## Appendix: Stopping of a tin fragment in a six-beam gas

**Model.** A sphere of radius $a$, density $\rho_p$ and mass $M=\tfrac43\pi a^3\rho_p$ moves along $+x$ with speed $v$ through a gas of mass density $\rho_g$. The gas consists of six beams of equal density $\rho_g/6$, with velocities $\pm c$ along $x$, $y$ and $z$, and $0<v<c$. Four premises hold:

- reflected molecules do not disturb the incoming beams (radius far below the mean free path);
- reflection is specular;
- the sphere's recoil within a single collision is neglected;
- the mean gas force is the only force.

**Force of one beam.** Let a beam of density $\rho$ have velocity $\mathbf w$ relative to the sphere. A molecule that strikes at angle $\theta$ to the surface normal gives up the fraction $2\cos^2\theta$ of its momentum along $\mathbf w$. Transverse parts cancel by axial symmetry. The effective cross-section is

$$\int_0^{\pi/2}2\cos^2\theta\;2\pi a^2\sin\theta\cos\theta\,d\theta=\pi a^2 ,$$

so the force is $\pi a^2\rho\,|\mathbf w|\,\mathbf w$.

**Total force.** The two beams along $x$ contribute $(c-v)^2-(c+v)^2=-4cv$. The four transverse beams contribute $-4v\sqrt{c^2+v^2}$. Hence

$$F=-\tfrac23\pi a^2\rho_g\,v\left(c+\sqrt{c^2+v^2}\right).$$

**Stopping distance.** Since $|F|\ge\tfrac43\pi a^2\rho_g c\,v$, the speed decays at least exponentially, and the total path is finite. From $Mv\,dv/dx=F$, with $z=v/c$ and $\beta=v_0/c$,

$$L=\frac{2a\rho_p}{\rho_g}\int_0^\beta\frac{dz}{1+\sqrt{1+z^2}}
=\frac{2a\rho_p}{\rho_g}\left[\operatorname{arsinh}\beta-\frac{\sqrt{1+\beta^2}-1}{\beta}\right].$$

The integrand expands as $\tfrac12-\tfrac18z^2+\dots$, which gives

$$L=\frac{\rho_p a v_0}{\rho_g c}\left(1-\frac{\beta^2}{12}+\dots\right).$$

**General statement.** In a Maxwell gas at rest, a molecule of speed $c$ moves at an angle to $x$ with cosine $\mu$. To first order in $v$, the $x$ component of $|\mathbf w|\mathbf w$ changes by $-cv(1+\mu^2)$. Isotropy gives $\langle\mu^2\rangle=\tfrac13$, so

$$F=-\tfrac43\pi a^2\rho_g\bar u\,v,\qquad L_0=\frac{\rho_p a v_0}{\rho_g\bar u},\qquad \bar u=\sqrt{\frac{8k_BT}{\pi m}} .$$

Here $\bar u$ is the mean thermal speed and $m$ the molecular mass. The six beams also have $\langle\mu^2\rangle=(1+1+0+0+0+0)/6=\tfrac13$. With $c=\bar u$ the model therefore has the same linear drag, and $L/L_0\to1$ as $\beta\to0$.

**Numbers.** The fragment has $a=$ 100 nm and $v_0=$ 100 m/s, in H₂ ($m=$ 2.016 amu) at 100 Pa. Assumed are a temperature of 300 K, a fragment density of 7000 kg/m³ and a hard-sphere collision diameter $d=$ 0.3 nm. The ideal-gas law gives $\rho_g=mp/(k_BT)$, and the mean free path is $\lambda=k_BT/(\sqrt2\,\pi d^2p)$. The beam speed is set to $c=\bar u$.

| Quantity | Value |
|---|---|
| $\lambda$ | 104 µm |
| $a/\lambda$ | 9.65 × 10⁻⁴ |
| $\rho_g$ | 8.08 × 10⁻⁵ kg/m³ |
| $\bar u$ | 1780 m/s |
| $\beta=v_0/\bar u$ | 0.0563 |
| $L_0$, general statement | 487.93 mm |
| $L$, six-beam model | 487.80 mm |
| $1-L/L_0$ | 2.64 × 10⁻⁴ |

The six-beam distance is the shorter one, because $\sqrt{1+z^2}>1$ for $z>0$ makes its drag exceed the linear law. The relative difference follows $\beta^2/12=$ 2.64 × 10⁻⁴. Both distances are results for the assumed temperature and fragment density.

The full six-beam ratio $L/L_0$ and its approximation $1-\beta^2/12$ separate only toward large $\beta$, reaching 0.934 and 0.917 at $\beta=1$. Both are plotted against $\beta=v_0/\bar u$ with $c=\bar u$ held fixed; the ratio depends on no other parameter. The vertical line marks the fragment at $\beta=$ 0.0563, where the two curves coincide on this scale and lie close to 1.

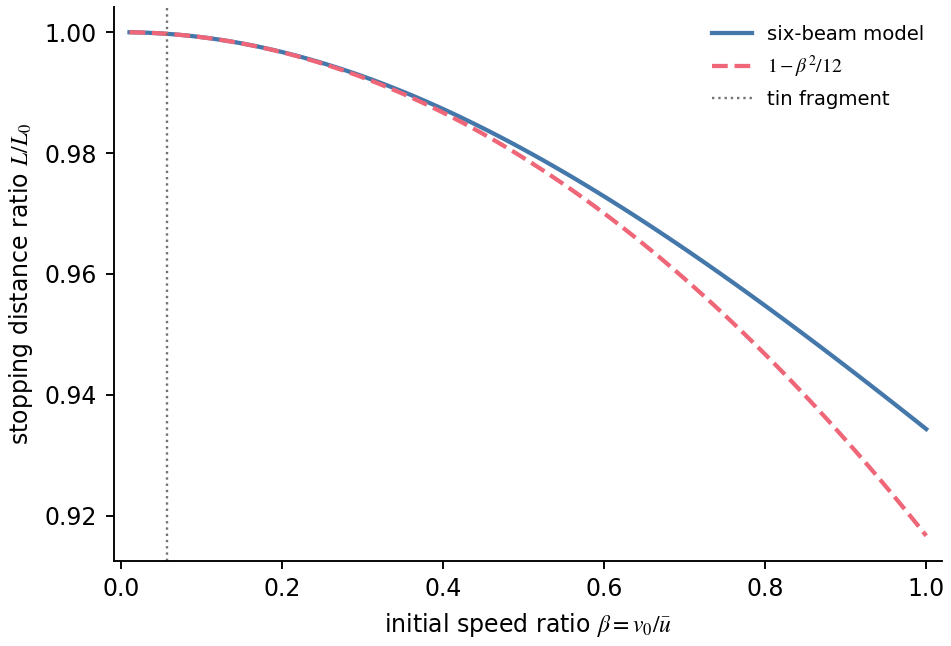

